\noindent\textbf{Student.} A relay turns the heater of a furnace zone up when the zone is too cold and down when it is too hot. If it acts the moment the temperature crosses the set point, why should there be an oscillation of definite size and period?

\medskip\noindent\textbf{Lecturer.} Because the zone responds to the switch after a delay. We can calculate both size and period from three premises. The first describes the plant. Let $y(t)$ be the temperature minus the set point, and let $u(t)$ be the heater power minus the constant bias that holds the zone at the set point. They obey
\begin{equation}
\tau\,\frac{dy}{dt}+y(t)=K\,u(t-\theta),
\label{eq:plant}
\end{equation}
with constant gain $K>0$, time constant $\tau>0$ and dead time $\theta>0$, and with no disturbance. For zero initial data, the Laplace transform gives the transfer function $Ke^{-\theta s}/(\tau s+1)$. We take $y$ continuous and $u$ piecewise constant, and require \eqref{eq:plant} between the jumps of the delayed input.

The second premise is an ideal symmetric relay of amplitude $d>0$, which reads $y$ without noise and switches instantly:
\begin{equation}
u(t)=\begin{cases}+d, & y(t)<0,\\ -d, & y(t)>0.\end{cases}
\label{eq:relay}
\end{equation}
While $y=0$, the relay keeps its previous value. The third premise fixes the start:
\begin{equation}
y(0)=0,\qquad u(t)=+d\quad\text{for }-\theta<t<0.
\label{eq:start}
\end{equation}

\medskip\noindent\textbf{Student.} A first-order equation should need one initial value. You have prescribed a whole stretch of history, and it looks chosen to produce your answer.

\medskip\noindent\textbf{Lecturer.} The right side of \eqref{eq:plant} during $0<t<\theta$ is the input of the preceding dead time, so that history is part of the initial state. This particular history arises from rest. Let $y=0$ and $u=0$ up to $t=-\theta$, and engage the relay at that moment in its upper position. For one dead time the plant still receives zero input, so $y$ stays zero and the relay stays at $+d$. At $t=0$ we have \eqref{eq:start}.

\medskip\noindent\textbf{Student.} The problem still seems circular. You need $u$ to find $y$, and $y$ to find $u$.

\medskip\noindent\textbf{Lecturer.} The delay breaks the circle. The present value of $y$ and the input over the last dead time fix $y$ over the next dead time. The relay law then fixes $u$ over that interval, and we repeat. The solution is thus determined step by step.

Each step uses the same formula. Suppose the delayed input has a constant value $v$ from some time $t_0$ onward. Multiplying \eqref{eq:plant} by $e^{t/\tau}/\tau$ shows that $(y-Kv)e^{t/\tau}$ has zero derivative. Hence, until the delayed input changes,
\begin{equation}
y(t)=Kv+\bigl[y(t_0)-Kv\bigr]e^{-(t-t_0)/\tau}.
\label{eq:step}
\end{equation}
The output moves monotonically toward $Kv$.

For $0<t<\theta$, the start condition gives $v=+d$ and $y(0)=0$, so
\begin{equation}
y(t)=Kd\,\bigl(1-e^{-t/\tau}\bigr),\qquad 0\le t\le\theta.
\label{eq:rise}
\end{equation}
This is positive for $t>0$, so the relay switches to $-d$ at $t=0$.

\medskip\noindent\textbf{Student.} Then the heater is already turned down, and you have the temperature rising.

\medskip\noindent\textbf{Lecturer.} The plant is still receiving the input issued before the switch. The switch reaches it at $t=\theta$, when the output has climbed to
\begin{equation}
a=y(\theta)=Kd\,\bigl(1-e^{-\theta/\tau}\bigr).
\label{eq:amp}
\end{equation}
In particular, $0<a<Kd$.

\medskip\noindent\textbf{Student.} Why should that be the maximum? The temperature could coast upward a little longer.

\medskip\noindent\textbf{Lecturer.} Equation \eqref{eq:plant} fixes the slope from the present output and the delayed input. Just before $t=\theta$ the slope is $(Kd-a)/\tau$, which is positive. Just afterward it is $-(Kd+a)/\tau$, which is negative. The trace therefore has a corner at its peak, one dead time after the switch.

Now follow the descent. As long as $y$ remains positive the relay stays at $-d$, so after $t=\theta$ the delayed input is $-d$, at least until $y$ returns to zero. Use \eqref{eq:step} with $t_0=\theta$, $y(t_0)=a$ and $v=-d$:
\begin{equation}
y(t)=-Kd+(a+Kd)\,e^{-(t-\theta)/\tau}.
\label{eq:fall}
\end{equation}
This expression decreases strictly toward the negative value $-Kd$, so it passes through zero once. Call that time $H$. Setting $y(H)=0$ and inserting \eqref{eq:amp} gives
\begin{equation}
e^{(H-\theta)/\tau}=1+\frac{a}{Kd}=2-e^{-\theta/\tau},
\end{equation}
and taking the logarithm gives
\begin{equation}
H=\theta+\tau\ln\bigl(2-e^{-\theta/\tau}\bigr).
\label{eq:half}
\end{equation}
The argument of the logarithm exceeds 1, so $H>\theta$.

\medskip\noindent\textbf{Student.} You have followed one excursion from zero back to zero. That does not prove periodicity, since you told me that the state includes the history.

\medskip\noindent\textbf{Lecturer.} The inequality $H>\theta$ settles the history. The relay has been at $-d$ throughout $0<t<H$, and that interval contains the whole dead time preceding $H$. Thus
\begin{equation}
y(H)=0,\qquad u(t)=-d\quad\text{for }H-\theta<t<H,
\end{equation}
which is \eqref{eq:start} with the sign reversed. The plant and the relay law are unchanged by a shift of time and by the replacement of $(y,u)$ with $(-y,-u)$. Since the state determines the subsequent motion,
\begin{equation}
y(t+H)=-y(t),\qquad t\ge0.
\end{equation}
Applying this twice gives $y(t+2H)=y(t)$. There is no shorter period, because $y$ is positive throughout $0<t<H$ and negative throughout $H<t<2H$. The output swings between $-a$ and $+a$, so its amplitude, defined as half the peak-to-peak swing, and its period $P=2H$ are
\begin{equation}
\boxed{\;a=Kd\,\bigl(1-e^{-\theta/\tau}\bigr),\qquad
P=2\theta+2\tau\ln\bigl(2-e^{-\theta/\tau}\bigr).\;}
\label{eq:result}
\end{equation}
Under the three premises, these hold for every positive $K$, $d$, $\tau$ and $\theta$.

\medskip\noindent\textbf{Student.} That is one periodic solution. To call it a limit cycle, you should show that other starts lead to it.

\medskip\noindent\textbf{Lecturer.} Take any solution for which, with the relay acting, $y$ is negative throughout an interval of length $\theta$ ending at a time $t_1$. The relay is at $+d$ on that interval and stays there while $y$ is negative. By \eqref{eq:step}, the output then heads toward $+Kd$ and reaches zero at
\begin{equation}
t_2=t_1+\tau\ln\left(1-\frac{y(t_1)}{Kd}\right).
\end{equation}
At $t_2$ the output is zero and the input has been $+d$ for at least one dead time. This is \eqref{eq:start} with a shifted origin. A positive interval gives the mirror image. So any solution that once keeps one sign for a full dead time joins the cycle \eqref{eq:result} in finite time, and we may replace the third premise with this weaker one.

\medskip\noindent\textbf{Student.} Then why not drop the condition altogether?

\medskip\noindent\textbf{Lecturer.} Because there are periodic solutions that violate it. Write $P(\theta')$ for the period in \eqref{eq:result} at a shorter dead time $\theta'$. Delaying a periodic input by a whole number of periods leaves it unchanged. The cycle for $\theta'$ therefore also solves the equations with dead time $\theta$ whenever
\begin{equation}
\theta=\theta'+n\,P(\theta'),\qquad n=1,2,\dots
\end{equation}
The right side increases continuously from zero without bound as $\theta'$ increases, so there is one root for each $n$. Each of these solutions has a period shorter than $\theta$, and hence never keeps one sign for a dead time. Our condition excludes them.

\medskip\noindent\textbf{Student.} Two things in the period bother me. A stronger relay should move the temperature faster, yet $d$ is absent. And if the rise takes $\theta$, I would expect the fall to take $\theta$ too, making the period $4\theta$.

\medskip\noindent\textbf{Lecturer.} Divide \eqref{eq:plant} by $Kd$. The scaled output $y/(Kd)$ is driven by an input of $\pm1$, and the relay responds to its sign, so $K$ and $d$ drop out of the timing. A stronger relay increases the speed and the distance traveled by the same factor.

As for the fall, compare speeds at the same height $y>0$. The speed is $(Kd-y)/\tau$ going up and $(Kd+y)/\tau$ coming down, so the fall takes less time. To quantify this, define
\begin{equation}
r=\frac{\theta}{\tau},\qquad g(r)=\ln\bigl(2-e^{-r}\bigr).
\end{equation}
The period formula becomes
\begin{equation}
\frac{P}{2\theta}-1=\frac{g(r)}{r}.
\label{eq:ratio}
\end{equation}
We have $g(0)=0$ and $g'(r)=1/(2e^{r}-1)$, which decreases strictly from 1. The quotient $g(r)/r$ is the mean of $g'$ between 0 and $r$, so it also decreases strictly from 1. It tends to zero for large $r$ because $g<\ln2$. Consequently
\begin{equation}
2\theta<P<4\theta.
\end{equation}
Your guess is the limit of small $r$. Expanding the exponential and the logarithm gives $g(r)=r-r^2+O(r^3)$, and so
\begin{equation}
a=\frac{Kd\,\theta}{\tau}\left[1-\frac r2+O(r^2)\right],\qquad
P=4\theta\left[1-\frac r2+O(r^2)\right].
\label{eq:small}
\end{equation}
In the opposite limit, $r\to\infty$ at fixed $\tau$, the exponential vanishes, so $a\to Kd$ and $P-2\theta\to2\tau\ln2$.

The passage from the limit of small $r$ to that of large $r$ follows from \eqref{eq:result}, plotted here as $a/(Kd)$ and $P/(4\theta)$, which depend on $r$ alone. As $r$ grows, the amplitude rises from nearly zero and saturates at $Kd$, while the period falls from your $4\theta$ toward $2\theta$. Your guess is therefore good when the swing is a small fraction of $Kd$, so that the speeds up and down are nearly equal.

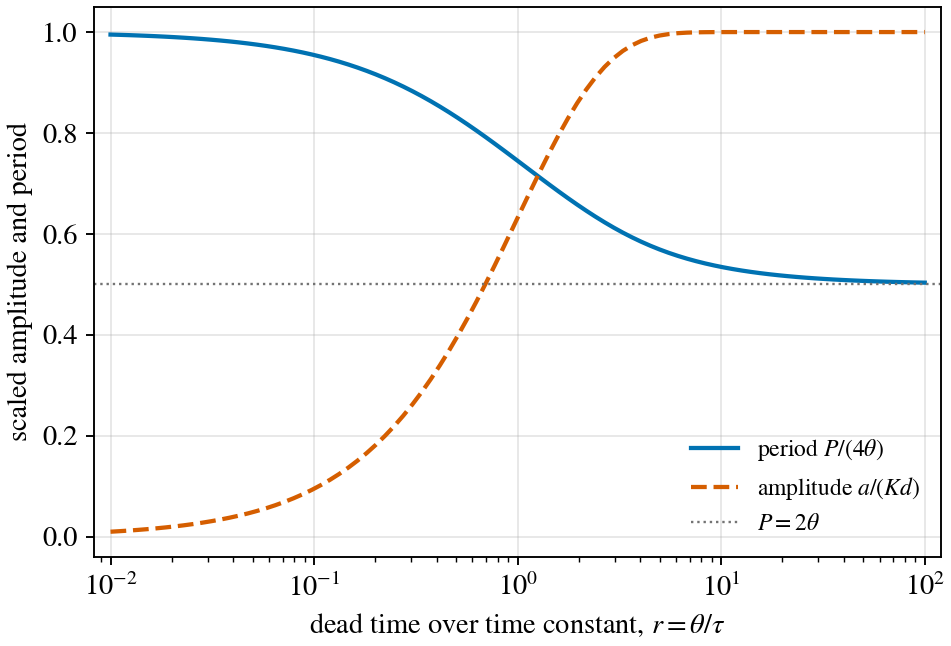

\medskip\noindent\textbf{Student.} In a test I want to find the plant from the trace. Amplitude and period are two numbers, and the plant has three parameters.

\medskip\noindent\textbf{Lecturer.} The trace supplies a third number: the time from a switch to the next peak is $\theta$. With $\theta$ and $P$ known, \eqref{eq:ratio} has one root $r$ whenever $2\theta<P<4\theta$, by the monotonicity just proved. The remaining parameters follow from the definition of $r$ and from \eqref{eq:amp}:
\begin{equation}
\tau=\frac{\theta}{r},\qquad K=\frac{a}{d\,(1-e^{-r})}.
\label{eq:inverse}
\end{equation}

\medskip\noindent\textbf{Student.} Then try it on the center zone of an oxidation furnace at 1270~K. Radiated power goes as the fourth power of temperature, so where does your linear plant come from?

\medskip\noindent\textbf{Lecturer.} From linearizing a model heat balance. Treat the zone as one body of temperature $T$ and heat capacity $C$. It receives the heater power $Q$ after the dead time, and it radiates through an effective area $S$, emissivity included, to surroundings at a fixed temperature $T_s$. With the Stefan--Boltzmann constant $\sigma$,
\begin{equation}
C\,\frac{dT}{dt}=Q(t-\theta)-\sigma S\,\bigl(T^4-T_s^4\bigr).
\end{equation}
At the set point $T_0$ the bias is $Q_0=\sigma S(T_0^4-T_s^4)$. Put $T=T_0+y$ and $Q=Q_0+u$. With $z=y/T_0$, the extra loss is
\begin{equation}
\sigma S\,\bigl(T^4-T_0^4\bigr)=Gy\left(1+\frac32z+z^2+\frac14z^3\right),\qquad G=4\sigma ST_0^3.
\label{eq:loss}
\end{equation}
Our linear model replaces the bracket with 1. Dividing the balance by $G$ then gives \eqref{eq:plant}, with $K=1/G$ and $\tau=C/G$.

Take the assumed parameters $C=$~5000~J/K, $S=$~0.02~m$^2$, $T_s=$~300~K and $\theta=$~60~s, so that the results belong to this model zone. At $T_0=$~1270~K they give $Q_0=$~2.94~kW, $K=$~0.108~K/W, $\tau=$~538~s and $r=$~0.112. Choose $d=$~200~W, which is less than $Q_0$, so the heater power stays positive. Then $Kd=$~21.5~K, and \eqref{eq:result} gives
\begin{equation}
a=\text{2.27~K},\qquad P=\text{228.0~s}.
\end{equation}
The temperature rises from the set point for 60~s, falls back in 54.0~s, and then repeats the excursion on the cold side. Along this cycle $|z|\le a/T_0$, so the terms dropped from \eqref{eq:loss} reach at most 0.27\% of the term kept.

\medskip\noindent\textbf{Student.} That period is close to my $4\theta$, which is 240~s. Can it really tell you the time constant?

\medskip\noindent\textbf{Lecturer.} It can, but by \eqref{eq:small} the information lies in the difference between those two times, which is 12.0~s. Suppose you read $a$ and $\theta$ correctly but read the period 1~s too long, an error of 0.44\%. Equations \eqref{eq:ratio} and \eqref{eq:inverse} then return $\tau=$~592~s and $K=$~0.118~K/W, too large by 10\% and 9.5\%. Their quotient $K/\tau$ comes out too small by just 0.50\%, because at small $r$ the amplitude fixes it through $K/\tau\approx a/(d\theta)$. In this model $K/\tau=1/C$, so the same error in the period disturbs the inferred heat capacity of the zone less than a tenth as much, in relative terms, as it disturbs the inferred gain or time constant.